# Appendix A. Action of the decoupling operator $X$ and small-component weight in the hydrogenic $1s_{1/2}$ state

## A.1 Premises and conventions

One electron of mass $m$ and charge $-e$ moves in the Coulomb field of a fixed point nucleus of charge $Ze$. It is described by the one-particle Dirac equation, with no external field and no coupling to the quantised radiation field. With $\alpha$ the fine-structure constant, we define

$$
\zeta=Z\alpha,\qquad \gamma=\sqrt{1-\zeta^2},\qquad 0<\zeta<1 . \tag{A1}
$$

Energies are measured in units of $mc^2$ and include the rest energy. Momenta are measured in units of $mc$ and lengths in units of $\hbar/(mc)$. The radial variable is then $x=mcr/\hbar$, the momentum is $\mathbf p=-i\nabla_x$, and $\zeta x=Zr/a_0$, where $a_0=\hbar/(mc\alpha)$ is the Bohr radius. Scalar products comprise an integral over $d^3x$ and a sum over spinor indices.

In the standard representation, with $\boldsymbol\sigma$ the Pauli matrices and $\beta=\mathrm{diag}(1,-1)$ in $2\times2$ blocks, the eigenvalue problem $H\psi=\varepsilon\psi$ reads

$$
\begin{pmatrix}1-\zeta/x&\boldsymbol\sigma\cdot\mathbf p\\ \boldsymbol\sigma\cdot\mathbf p&-1-\zeta/x\end{pmatrix}
\begin{pmatrix}\phi\\ \chi\end{pmatrix}
=\varepsilon\begin{pmatrix}\phi\\ \chi\end{pmatrix}. \tag{A2}
$$

The upper two-spinor $\phi$ is called the large component and the lower two-spinor $\chi$ the small component. Two further premises are made.

1. A bound state is square integrable and has a finite expectation value of $1/x$. This fixes the boundary condition at the nucleus.
2. The positive-energy subspace of $H$ consists of the vectors $(\phi,X\phi)$, where $\phi$ runs over the square-integrable two-spinors and $X$ is one bounded linear operator, the same for all states.

The second premise defines the decoupling operator $X$. Every eigenstate with $\varepsilon>0$ obeys

$$
\chi=X\phi . \tag{A3}
$$

We normalise $\psi$ to unity and write $w_L=\langle\phi|\phi\rangle$ and $w_S=\langle\chi|\chi\rangle$ for the weights of the two components, so that $w_L+w_S=1$. The charge carried by the small component is $-e\,w_S$. The large component normalised by itself is $\hat\phi=\phi/\sqrt{w_L}$.

## A.2 Decoupling and the role of $X^\dagger X$

A vector $(u,v)$ is orthogonal to all vectors $(\phi,X\phi)$ if and only if $u+X^\dagger v=0$. The orthogonal complement of the positive-energy subspace therefore consists of the vectors $(-X^\dagger v,v)$. We place the two families in the columns of

$$
U=\begin{pmatrix}R&-X^\dagger R'\\ XR&R'\end{pmatrix},\qquad
R=(1+X^\dagger X)^{-1/2},\qquad R'=(1+XX^\dagger)^{-1/2}. \tag{A4}
$$

The inverse square roots exist because $X^\dagger X$ and $XX^\dagger$ are non-negative. The diagonal blocks of $U^\dagger U$ are $R(1+X^\dagger X)R=1$ and $R'(1+XX^\dagger)R'=1$. The upper off-diagonal block is $R(-X^\dagger+X^\dagger)R'=0$, and the lower one is its adjoint. Since the two columns together span the whole space, $U$ is unitary. Both subspaces are invariant under $H$, so $U^\dagger HU$ is block diagonal.

Applied to a positive-energy state, the transformation gives

$$
U^\dagger\begin{pmatrix}\phi\\ X\phi\end{pmatrix}
=\begin{pmatrix}R(1+X^\dagger X)\phi\\ R'(-X+X)\phi\end{pmatrix}
=\begin{pmatrix}\Phi\\ 0\end{pmatrix},\qquad \Phi=R^{-1}\phi . \tag{A5}
$$

The two-component wave function $\Phi$ has unit norm because $U$ is unitary.

We now define the expectation value of $X^\dagger X$ over the normalised large component,

$$
t=\langle\hat\phi|X^\dagger X|\hat\phi\rangle
=\frac{\langle X\phi|X\phi\rangle}{\langle\phi|\phi\rangle}=\frac{w_S}{w_L}.
$$

Together with $w_L+w_S=1$ this gives

$$
w_L=\frac1{1+t},\qquad w_S=\frac{t}{1+t}. \tag{A6}
$$

The action of $X$ on the large component of a state thus determines both weights of that state.

## A.3 Radial equations for $s_{1/2}$ states

Let $\eta$ be a constant unit spinor and $\Omega=\eta/\sqrt{4\pi}$. Let $\sigma_r=\boldsymbol\sigma\cdot\hat{\mathbf r}$ be the spin matrix along the radial unit vector. It is Hermitian, odd under inversion, and satisfies $\sigma_r^2=1$. As a rotational scalar it commutes with the total angular momentum. A state with $j=1/2$ and even parity can therefore be written

$$
\phi=g(x)\,\Omega,\qquad \chi=-i f(x)\,\sigma_r\Omega . \tag{A7}
$$

In this convention $g$ is the large and $f$ the small radial function, and both are real. The angular factors $\Omega$ and $\sigma_r\Omega$ are each normalised to unity on the sphere.

Two derivatives are needed. Since $\nabla g=g'\hat{\mathbf r}$, with the prime denoting $d/dx$,

$$
\boldsymbol\sigma\cdot\mathbf p\,(g\,\Omega)=-i g'\sigma_r\Omega . \tag{A8}
$$

For the second, write $f\sigma_r=(f/x)\,\boldsymbol\sigma\cdot\mathbf x$ and use the product rule with $\sum_k\sigma_k\sigma_k=3$:

$$
\boldsymbol\sigma\cdot\mathbf p\,(f\sigma_r\Omega)
=-i\left[x\left(\frac fx\right)'\sigma_r^2+\frac{3f}{x}\right]\Omega
=-i\left(f'+\frac{2f}{x}\right)\Omega .
$$

Insert these in (A2). Every term of the lower row contains $-i\sigma_r\Omega$, and every term of the upper row contains $\Omega$. Removing these factors leaves, in that order,

$$
g'=\left(1+\varepsilon+\frac\zeta x\right)f,\qquad
f'+\frac{2f}{x}=\left(1-\varepsilon-\frac\zeta x\right)g . \tag{A9}
$$

## A.4 The nodeless solution

We seek a solution with $f=-\lambda g$ and constant $\lambda$. The value $\lambda=0$ is excluded, because the first equation of (A9) would make $g$ constant and hence not normalisable. Each of the two equations then yields an expression for the logarithmic derivative:

$$
\frac{g'}{g}=-\lambda(1+\varepsilon)-\frac{\lambda\zeta}{x},\qquad
\frac{g'}{g}=-\frac{1-\varepsilon}{\lambda}+\frac{\zeta/\lambda-2}{x}. \tag{A10}
$$

These agree at all $x$ if the constant terms and the coefficients of $1/x$ agree separately, that is, if

$$
\lambda^2=\frac{1-\varepsilon}{1+\varepsilon},\qquad
\zeta\lambda^2-2\lambda+\zeta=0 . \tag{A11}
$$

When both conditions hold, the trial form solves the two radial equations, and integration of (A10) gives

$$
g\propto x^{-\lambda\zeta}\,e^{-\lambda(1+\varepsilon)x}.
$$

The quadratic in (A11) has the roots $\lambda=(1\mp\gamma)/\zeta$. Near the origin the radial integrand of $\langle1/x\rangle$ behaves as $x\,g^2\propto x^{1-2\lambda\zeta}$, which is integrable for $\lambda\zeta<1$ and not otherwise. Premise 1 therefore rejects the root with $\lambda\zeta=1+\gamma$ and admits the root with $\lambda\zeta=1-\gamma$. Using $\zeta^2=(1-\gamma)(1+\gamma)$, the admitted root takes three equivalent forms:

$$
\lambda=\frac{1-\gamma}{\zeta}=\frac{\zeta}{1+\gamma}=\sqrt{\frac{1-\gamma}{1+\gamma}} . \tag{A12}
$$

Comparison of the last form with the first condition in (A11) gives $\varepsilon=\gamma$. The decay constant is then $\lambda(1+\gamma)=\zeta$, and the solution is

$$
g=N x^{\gamma-1}e^{-\zeta x},\qquad
\frac fg=-\frac{1-\gamma}{Z\alpha},\qquad \varepsilon=\gamma , \tag{A13}
$$

with $N$ a normalisation constant. This bound state has $j=1/2$ and a large component with orbital angular momentum zero and no radial node, so it is the $1s_{1/2}$ state. Its energy agrees with the Sommerfeld fine-structure formula for $n=1$, $j=1/2$. The two independent choices of $\eta$ give its twofold degeneracy.

## A.5 Action of $X$

Because $\varepsilon=\gamma>0$, the state lies in the positive-energy subspace and (A3) applies. Substituting $f=-\lambda g$ in (A7) gives $\chi=i\lambda\sigma_r\,g\,\Omega$, or

$$
\boxed{\,X\phi_{1s}=i\,\frac{1-\gamma}{Z\alpha}\;\boldsymbol\sigma\cdot\hat{\mathbf r}\;\phi_{1s}\,} \tag{A14}
$$

This relation specifies $X$ on the two-dimensional space of $1s_{1/2}$ large components. On that space $X$ leaves the radial shape unchanged, scales the amplitude by $\lambda$, and turns the $s_{1/2}$ angular factor into a $p_{1/2}$ factor.

The constancy of the ratio can be traced in the lower row of (A2). Solving that row for $\chi$ and using (A8) and (A13), we find

$$
\chi=\frac{1}{1+\gamma+\zeta/x}\,\boldsymbol\sigma\cdot\mathbf p\,\phi
=i\,\frac{\zeta+(1-\gamma)/x}{1+\gamma+\zeta/x}\,\sigma_r\phi . \tag{A15}
$$

By (A12), $\zeta=\lambda(1+\gamma)$ and $1-\gamma=\lambda\zeta$. The numerator is thus $\lambda$ times the denominator at every radius. The $1/x$ term from differentiating $x^{\gamma-1}$ is matched by the $1/x$ term of the Coulomb potential.

## A.6 Expectation value of $X^\dagger X$ and small-component weight

Since $\sigma_r$ is Hermitian and squares to one, (A14) implies the pointwise relation

$$
\chi^\dagger\chi=\lambda^2\,\phi^\dagger\sigma_r^2\,\phi=\lambda^2\,\phi^\dagger\phi . \tag{A16}
$$

Integration over space gives $w_S=\lambda^2w_L$. By the definition of $t$ and by (A12),

$$
\boxed{\,\langle\hat\phi|X^\dagger X|\hat\phi\rangle=\lambda^2=\frac{1-\gamma}{1+\gamma}\,} \tag{A17}
$$

Then $1+t=2/(1+\gamma)$, and (A6) yields

$$
\boxed{\,w_S=\frac{1-\gamma}{2},\qquad w_L=\frac{1+\gamma}{2}\,} \tag{A18}
$$

The quantities $t$ and $w_S$ differ in their normalisation: $t$ refers the small component to the large one, whereas $w_S$ refers it to the whole four-component state. Equations (A14), (A17) and (A18) hold for a fixed point nucleus with $0<Z\alpha<1$ under premises 1 and 2.

The integral $\int_0^\infty x^{2\gamma}e^{-2\zeta x}dx=\Gamma(2\gamma+1)/(2\zeta)^{2\gamma+1}$, with $\Gamma$ the gamma function, now fixes the constant in (A13):

$$
N^2=\frac{1+\gamma}{2}\,\frac{(2\zeta)^{2\gamma+1}}{\Gamma(2\gamma+1)} . \tag{A19}
$$

**Expansion in $Z\alpha$.** The binomial series for $\gamma$ converges for $\zeta<1$ and gives

$$
w_S=\frac{\zeta^2}{4}+\frac{\zeta^4}{16}+\frac{\zeta^6}{32}+\cdots . \tag{A20}
$$

The error of the leading term follows in closed form from (A18):

$$
w_S(1-w_S)=\frac{1-\gamma^2}{4}=\frac{(Z\alpha)^2}{4}. \tag{A21}
$$

Hence $(Z\alpha)^2/4$ lies below $w_S$ by a fraction of $w_S$ that is itself equal to $w_S$.

**Second route to the weight.** In dimensional form the Dirac Hamiltonian depends on $m$ through the term $\beta mc^2$, and the eigenvalue is $\gamma mc^2$ with $\gamma$ independent of $m$. The Hellmann–Feynman theorem for this normalised bound state, with $m$ as the parameter, gives $\langle\beta\rangle=\gamma$. Since $\langle\beta\rangle=w_L-w_S$ and $w_L+w_S=1$, (A18) follows again. In terms of the binding energy $E_b=(1-\gamma)mc^2$, the result is

$$
w_S=\frac{E_b}{2mc^2}. \tag{A22}
$$

## A.7 Comparison with the lowest-order operator

Replacing the denominator in (A15) by 2, its value at $\zeta=0$, defines the lowest-order operator $X_0=\boldsymbol\sigma\cdot\mathbf p/2$. On the same large component it acts as

$$
X_0\phi=\frac i2\left(\zeta+\frac{1-\gamma}{x}\right)\sigma_r\phi
=\frac12\left(1+\gamma+\frac\zeta x\right)X\phi . \tag{A23}
$$

The factor multiplying $X\phi$ equals one at $x=\zeta/(1-\gamma)$, that is, at $r_c=(1+\gamma)a_0/Z$. The amplitude of $X_0\phi$ exceeds that of the small component inside $r_c$ and falls below it outside.

For $\gamma>1/2$ the gamma-function integral gives the moments $\langle x^{-1}\rangle=\zeta/\gamma$ and $\langle x^{-2}\rangle=2\zeta^2/[\gamma(2\gamma-1)]$ over $\hat\phi$. Squaring the first form in (A23) then yields

$$
t_0=\langle X_0\hat\phi|X_0\hat\phi\rangle
=\frac{\zeta^2}{4}\left[1+\frac{2(1-\gamma)}{\gamma}+\frac{2(1-\gamma)^2}{\gamma(2\gamma-1)}\right]
=\frac{\zeta^2}{4(2\gamma-1)} . \tag{A24}
$$

Division by $t=\zeta^2/(1+\gamma)^2$ gives

$$
\frac{t_0}{t}-1=\frac{(1-\gamma)(5-\gamma)}{4(2\gamma-1)}>0 . \tag{A25}
$$

As $\gamma$ decreases to $1/2$, $t_0$ diverges, while $t$ tends to $1/3$.

The excess of $t_0$ over $t$ in (A25) grows rapidly with the coupling, as the figure shows by plotting both against $\zeta=Z\alpha$, together with the weight $w_S$ of (A18) and its leading term $\zeta^2/4$. All four curves share this leading term and still lie close together for Cu$^{28+}$, marked at $\zeta$ = 0.212. At stronger coupling they separate in the order $t_0>t>w_S>\zeta^2/4$, with $t_0$ rising steeply towards its divergence at $\zeta$ = 0.866, just beyond the plotted range.

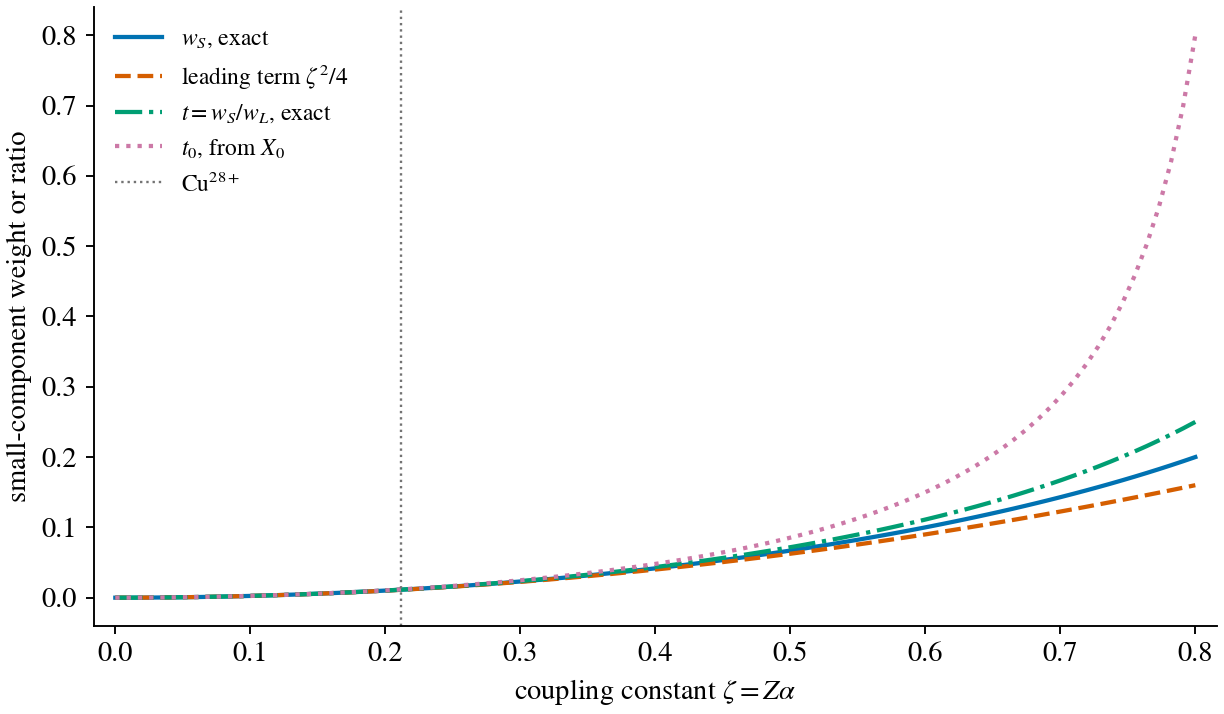

## A.8 Picture change

The weight $w_S$ is the expectation value of the projector $P_S=(1-\beta)/2$ onto the lower components. In the decoupled picture an operator $O$ becomes $U^\dagger OU$, and by (A5) its expectation value in a positive-energy state is that of its upper left block, marked $++$, over $\Phi$. From (A4),

$$
(U^\dagger P_SU)_{++}=R\,X^\dagger X\,R .
$$

Since $R\Phi=\phi$, we obtain

$$
\langle\Phi|R\,X^\dagger X\,R|\Phi\rangle=\langle\phi|X^\dagger X|\phi\rangle=w_L\,t=\frac{1-\gamma}{2}. \tag{A26}
$$

The untransformed projector, applied to $(\Phi,0)$, gives zero. The picture-change error, defined as the value with the untransformed operator minus the value with the transformed one, is therefore $-w_S$ for $P_S$. For $\beta=1-2P_S$ it is $2w_S=1-\gamma$.

Equation (A16) also determines the four-component density:

$$
\psi^\dagger\psi=(1+\lambda^2)\,\phi^\dagger\phi=\hat\phi^\dagger\hat\phi . \tag{A27}
$$

In this state the small component thus carries the same fraction $w_S$ of the density at every point. For a spin-independent function of position with a finite expectation value, the average over the normalised large component $\hat\phi$ equals the four-component average.

## A.9 Numerical illustration: Cu$^{28+}$

The ion Cu$^{28+}$ has one electron and nuclear charge number $Z$ = 29. In the model of a fixed point nucleus its coupling constant is $Z\alpha$ = 0.21162, which satisfies both $Z\alpha<1$ and $\gamma>1/2$. The formulas above give the following values.

| Quantity | Formula | Value |
|---|---|---|
| Energy in units of $mc^2$ | $\gamma$ | 0.977351 |
| Radial ratio $f/g$ | $-(1-\gamma)/(Z\alpha)$ | −0.10702 |
| $\langle X^\dagger X\rangle$ over $\hat\phi$ | $(1-\gamma)/(1+\gamma)$ | 0.011454 |
| Large-component weight | $(1+\gamma)/2$ | 0.988676 |
| Small-component weight | $(1-\gamma)/2$ | 0.011324 |
| Leading term of $w_S$ | $(Z\alpha)^2/4$ | 0.011196 |
| Lowest-order value $t_0$ | $(Z\alpha)^2/[4(2\gamma-1)]$ | 0.011727 |

The binding energy is $E_b$ = 11.573 keV, and division by $2mc^2$ = 1022.0 keV reproduces the tabulated weight, as (A22) requires. The leading term $(Z\alpha)^2/4$ falls short of that weight by 1.13 %. The operator $X_0$ overestimates the small-component amplitude inside $r_c$ = 3.61 pm, and $t_0$ exceeds $\langle X^\dagger X\rangle$ by 2.39 %. Evaluating $\beta$ without picture change gives 1 in place of $\gamma$, an error of 0.0226.

For the $1s_{1/2}$ state of Cu$^{28+}$ in this model, $X$ produces a small component whose amplitude is 10.7 % of the large one at every radius and which carries 1.13 % of the electron's charge.